# How to set an energy tolerance from a phase triangle

Suppose you want the energies above the hull of three compounds to be certain to ±0.010 eV/atom. How accurately must you know the reference energy of element C, if all other energies are fixed? The triangle below, for an invented three-element model at zero temperature, gives the answer.

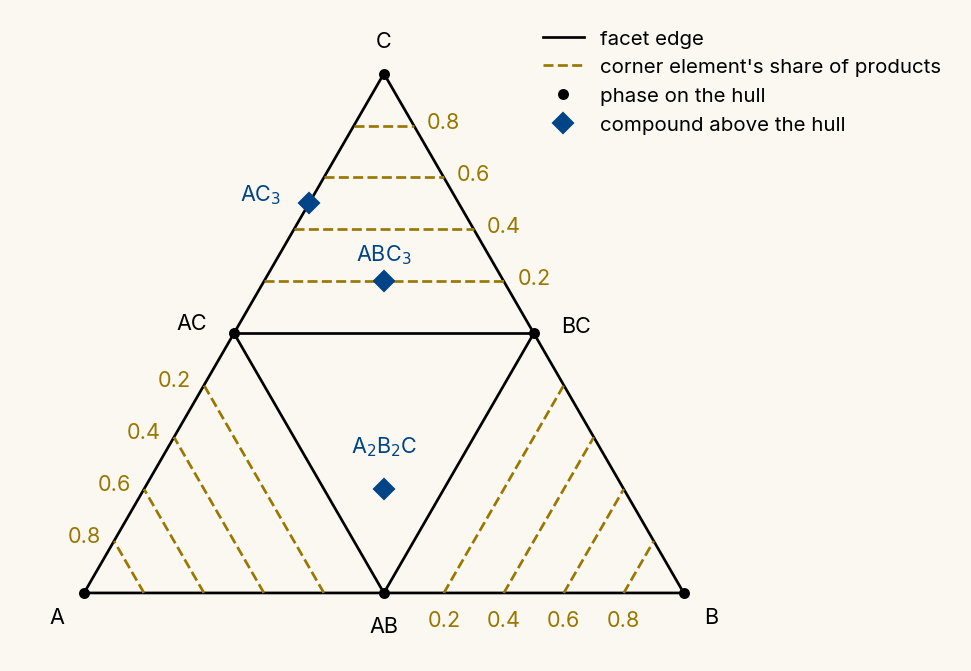

**1. Find the products.** Each blue diamond is a compound that can lower its energy by decomposing. Its products are the black dots at the corners of the small triangle around it or, if it lies on an edge, at the two ends of that edge. The energy released per atom is its energy above the hull.

**2. Read the share of pure C.** In the top triangle, the dashed lines give the fraction of the product atoms that end up as elemental C. They count from zero at the line AC–BC, so they don't measure the C content of the compound. AC₃ lies midway between two of them; call its reading $\lambda$.

**3. Turn the share into a tolerance.** Raising the reference energy of C by $\delta$ acts like raising pure C by $\delta$ while every compound stays put. The products then cost $\lambda\delta$ more per atom, and the energy above the hull falls by $\lambda\delta$. For AC₃, the allowed error is therefore

$$|\delta| = \frac{0.010\ \text{eV}}{\lambda} = 0.02\ \text{eV}.$$

**4. Let the most sensitive compound decide.** Repeat the division for ABC₃, using the dashed line that runs through it: its tolerance is 2.5 times as wide. A₂B₂C also contains C, but no corner of its triangle is a pure element, so an error this small leaves it unmoved. AC₃ sets the requirement: **fix C's reference to ±0.02 eV**.

**5. Check that the triangles hold.** The shares apply only while the black lines stay where they are. Here, raising C by 0.08 eV would bring AC₃ down to the hull and redraw them. The chosen tolerance is well inside that limit.